FOLDOVER AND BISTABILITY OF A DRIVEN MAGNON MODE

1. The model

Student: In a uniformly magnetised sphere the demagnetising field is antiparallel to the magnetisation, so it exerts no torque. Why should the precession frequency depend on the amplitude?

Lecturer: Because of the crystal anisotropy. Take a model YIG sphere with the energy density K(α₁²α₂² + α₂²α₃² + α₃²α₁²), where the α's are the direction cosines of the magnetisation along the cube axes. The cubic form and the sign K < 0 are assumed. A static field B along z is strong enough to hold the moment along z at rest, and all spins precess together.

Let M be the magnetisation, V the volume and γ > 0 the magnitude of the gyromagnetic ratio. One magnon lowers the moment along z by γħ. With S = MV/(γħ) and m the unit vector of the magnetisation, n magnons give m_z = 1 − u, where u = n/S.

Student: But the anisotropy energy changes while the moment goes round. How can n alone fix the frequency?

Lecturer: I work to first order in K, and to that order the average over the precession phase counts. Write s = m_x² + m_y² = 1 − m_z² = u(2 − u).

For B along [1, 0, 0] the density is K[m_x²m_y² + s(1 − s)]. The phase average of m_x²m_y² is s²/8, so the mean density is

K(s − 7s²/8) = K[2(u − 9u²/4) + …].

For B along [1, 1, 0], put x along [1, −1, 0] and y along [0, 0, 1]. The density becomes K[(m_z² − m_x²)²/4 + m_y²(1 − m_y²)], with the mean

K(1/4 − s/4 + 7s²/32) = K(1/4 − u/2 + 9u²/8 + …).

Since ħn is the action conjugate to the precession phase, the frequency is (1/ħ) dE/dn, with E the total energy including the Zeeman part ħγBn. I keep E up to u². The frequency is then ω₀ + Nn, with

[1, 0, 0]: ω₀ = γB + 2γK/M, N = −9γK/(MS)
[1, 1, 0]: ω₀ = γB − (γK/M)/2, N = +9γK/(4MS).

Student: So turning the crystal flips the sign of N?

Lecturer: Yes. With K < 0, N is positive for [1, 0, 0] and negative for [1, 1, 0], where its magnitude is a quarter as large.

Student: Now add the microwave drive and the losses.

Lecturer: Let a be the complex mode amplitude, with |a|² = n. Its equation of motion is

i da/dt = (ω₀ + N|a|²)a − iΓa + F e^(−iωt).

Here Γ > 0 is the decay rate of the amplitude, so the energy of the undriven linear mode decays at 2Γ. The drive strength F > 0 is a rate. Insert a = b e^(−iωt) with constant b:

(ω − ω₀ − N|b|² + iΓ) b = F.

The squared modulus gives

|a|² [(ω − ω₀ − N|a|²)² + Γ²] = F².

Student: That has four parameters. Must I carry them all?

Lecturer: No, two combinations suffice. Define

x = |N||a|²/Γ, δ = sign(N)(ω − ω₀)/Γ, P = |N|F²/Γ³.

The steady states then obey

x[(δ − x)² + 1] = P. (1)

The sign of N has moved into δ: positive δ means driving above ω₀ if N > 0 and below ω₀ if N < 0.

The claim has two parts. Equation (1) has several solutions at some detuning if and only if P > 8/(3√3), which is 1.54. As P rises through this value, they first appear at δ = √3, that is, at ω − ω₀ = sign(N)√3 Γ.

2. First derivation: a line that leans over

Student: Equation (1) is a cubic in x. Do I have to solve it?

Lecturer: Not on this route. Hold P fixed and label each steady state by its distance from the shifted resonance, y = δ − x. Equation (1) gives x = P/(1 + y²), and therefore

δ(y) = y + P/(1 + y²). (2)

Each real y belongs to one steady state. The number of steady states at a given detuning is the number of y values that (2) sends to that detuning.

Student: So you want to know whether δ(y) ever turns back.

Lecturer: Exactly that. Its slope is

dδ/dy = 1 − P g(y), with g(y) = 2y/(1 + y²)².

For y ≤ 0 the slope is at least 1. For y > 0 use

dg/dy = 2(1 − 3y²)/(1 + y²)³.

So g rises from zero up to y = 1/√3 and then falls back towards zero. Its maximum is

g(1/√3) = (2/√3)/(4/3)² = 3√3/8.

If P < 8/(3√3), the slope is positive everywhere. If P = 8/(3√3), it vanishes at the single point y = 1/√3 and is positive elsewhere. In both cases δ(y) increases strictly, and each detuning has one steady state.

Student: And above that value? A negative slope somewhere need not mean three solutions.

Lecturer: It does here. For P > 8/(3√3), the level 1/P cuts g(y) twice, once on each side of y = 1/√3. Hence δ(y) rises to a local maximum, falls to a local minimum, and rises again. It runs from −∞ to +∞, so every detuning strictly between the two turning values is reached three times.

As P comes down to the threshold, the two turning points merge at y = 1/√3. There

x = P/(1 + y²) = [8/(3√3)]/(4/3) = 2/√3,
δ = y + x = 1/√3 + 2/√3 = √3.

That is the claim.

Student: I would have expected the fold to start at the top of the line, where the amplitude is largest.

Lecturer: The top is at y = 0, where x = P and δ = P. At threshold this is δ = 1.54, which is less than √3. The fold starts beyond the peak, on the flank where x decreases as y grows.

3. Second derivation: counting the roots of a cubic

Student: I am not convinced yet. You swept the frequency at fixed drive. Suppose I fix the frequency far from resonance and change the power. Could I find three states at a weaker drive?

Lecturer: Let us count the roots at fixed δ and fixed P, without using (2). Expand (1):

x³ − 2δx² + (δ² + 1)x − P = 0.

The substitution x = z + 2δ/3 removes the square term:

z³ + Az + C = 0, with A = 1 − δ²/3 and C = 2(δ/3)³ + 2δ/3 − P.

By the discriminant criterion, a real cubic of this form has three distinct real roots if and only if

(C/2)² + (A/3)³ < 0.

This requires A < 0, hence δ² > 3. Then define r = √(δ² − 3)/3, so that A/3 = −r². The criterion becomes |C| < 2r³, or

P₋ < P < P₊, with P∓ = 2[(δ/3)³ + δ/3 ∓ r³]. (3)

Student: A root could be negative, and x is a magnon number.

Lecturer: Equation (1) reads x = P/[1 + (δ − x)²], so every real root is positive when P > 0.

Student: And δ² > 3 also allows δ < −√3.

Lecturer: There the window holds no positive P. Since r < |δ|/3, the sum (δ/3)³ + r³ is negative, and so is δ/3. Both edges in (3) are therefore negative. What remains is δ > √3, the side given by the sign of N.

Student: Now my far-detuned experiment. Where does the window begin as δ grows?

Lecturer: Differentiate its lower edge for δ > √3:

dP₋/dδ = 2[δ²/9 + 1/3 − δr/3].

Because r < δ/3, the last term is smaller than δ²/9, and the derivative exceeds 2/3. The lower edge rises without bound from its limit at δ = √3, where r = 0:

P₋ = 2[1/(3√3) + 1/√3] = 8/(3√3).

So three states require P > 8/(3√3) at any detuning, and your experiment needs more drive, not less.

Conversely, take any P above this value. There is a δ₁ > √3 with P₋(δ₁) = P. At δ₁ the upper edge lies higher by 4r³ > 0. At a slightly smaller δ we then have P₋ < P < P₊, hence three states. As P approaches the threshold from above, δ₁ approaches √3, and the allowed detunings, which lie between √3 and δ₁, close in on √3.

The drive P at the two edges of the window (3) is plotted against the detuning δ, from the point where the edges meet. Between the curves there are three steady states. Both edges rise from the threshold, marked by the horizontal line, and the window widens as δ grows.

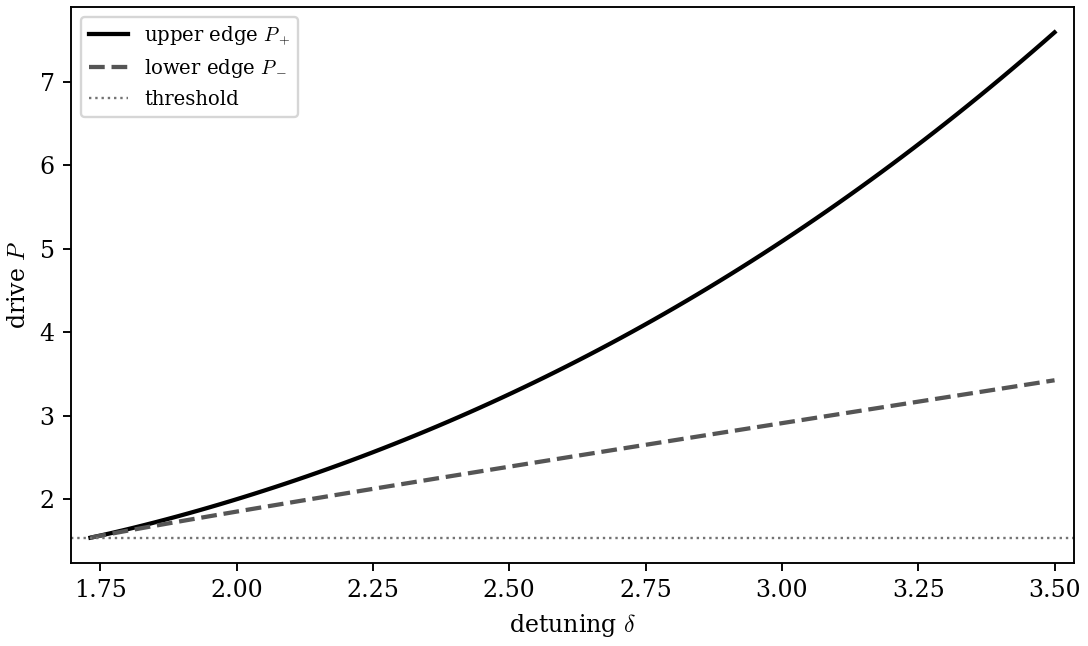

Student: Show me that the two routes agree away from the threshold.

Lecturer: Choose P = 3. The turning points of (2) give three states for δ between 2.41 and 3.09. Put these two detunings into (3): the first gives P₊ = 3.00, and the second gives P₋ = 3.00. At δ = 2.7, inside the interval, the roots of (1) are x = 0.523, 1.98 and 2.89.

4. What each route assumes

Student: Is the second derivation not the first in disguise?

Lecturer: They share equation (1), and with it these premises: one mode, a steady state at the drive frequency, a frequency shift proportional to |a|², and Γ and F independent of |a|². Beyond that they differ.

The first route assumes that P stays fixed while the detuning varies, and that the line shape is differentiable. It does not need a cubic. Replace 1/(1 + y²) by another differentiable shape L(y) that vanishes at both ends, and δ = y + P L(y) turns back if 1 + P dL/dy is negative somewhere. The Lorentzian shape enters when the number 3√3/8 is worked out.

The second route assumes that the steady-state condition is a cubic with real coefficients, so that the discriminant criterion applies. It treats δ and P as two independent settings and yields the whole window (3). It uses a derivative to show that the lower edge rises with δ.

5. Which of the three states are stable?

Student: Three solutions are not yet two stable ones. Why call it bistability?

Lecturer: Disturb a steady state and see whether the disturbance decays. For N > 0 use β = b√(N/Γ) and the time τ = Γt. The equation of motion becomes

dβ/dτ = i(δ − |β|²)β − β − i√P.

For N < 0 use β = b*√(|N|/Γ); this reverses the sign of the drive term, which drops out of the next step. A small deviation ε from a steady state obeys

dε/dτ = [i(δ − 2x) − 1]ε − iβ²ε*.

Together with its complex conjugate this is a linear system for ε and ε*. Its matrix has trace −2 and determinant

D = 1 + (δ − 2x)² − x² = 3x² − 4δx + δ² + 1.

Student: I have seen that polynomial. It is the derivative of the left side of (1) with respect to x.

Lecturer: Yes, and that settles the matter. The two eigenvalues have the sum −2 and the product D. If D > 0, both real parts are negative and the deviation decays. If D < 0, one eigenvalue is positive and the deviation grows. With three distinct roots, the left side of (1) rises through P at the lowest and the highest root and falls through P at the middle one. The outer two states are stable against small deviations of this mode, and the middle one is unstable.

6. The two crystal directions in numbers

Student: What does the threshold mean for the sphere itself?

Lecturer: At threshold x = 2/√3, so the relative reduction of the moment along z is u = 2Γ/(√3|N|S), and the cone angle θ follows from cos θ = 1 − u. The product NS does not contain the volume, so neither does θ.

For the drive, take a field of amplitude b₁ that rotates with the moment. At small tilt the complex transverse component of m is driven at the rate γb₁, and its squared modulus is 2|a|²/S. Hence F = γb₁√(S/2), and the threshold becomes

b₁² = 16Γ³/(3√3 γ²|N|S).

Assume γ/2π = 28 GHz/T, M = 140 kA/m, K = −600 J/m³ and Γ/2π = 1 MHz. The model then gives at threshold:

[1, 0, 0]: (ω − ω₀)/2π = +1.73 MHz, θ = 2.65 degrees, b₁ = 1.91 μT
[1, 1, 0]: (ω − ω₀)/2π = −1.73 MHz, θ = 5.30 degrees, b₁ = 3.81 μT

Student: The field doubles for [1, 1, 0], although N is four times smaller.

Lecturer: The threshold fixes |N|F², and F is proportional to b₁. A quarter of |N| calls for four times F², which is twice the field. The magnitude of the threshold detuning contains Γ but not N, so it is the same for both directions, and its sign is that of N.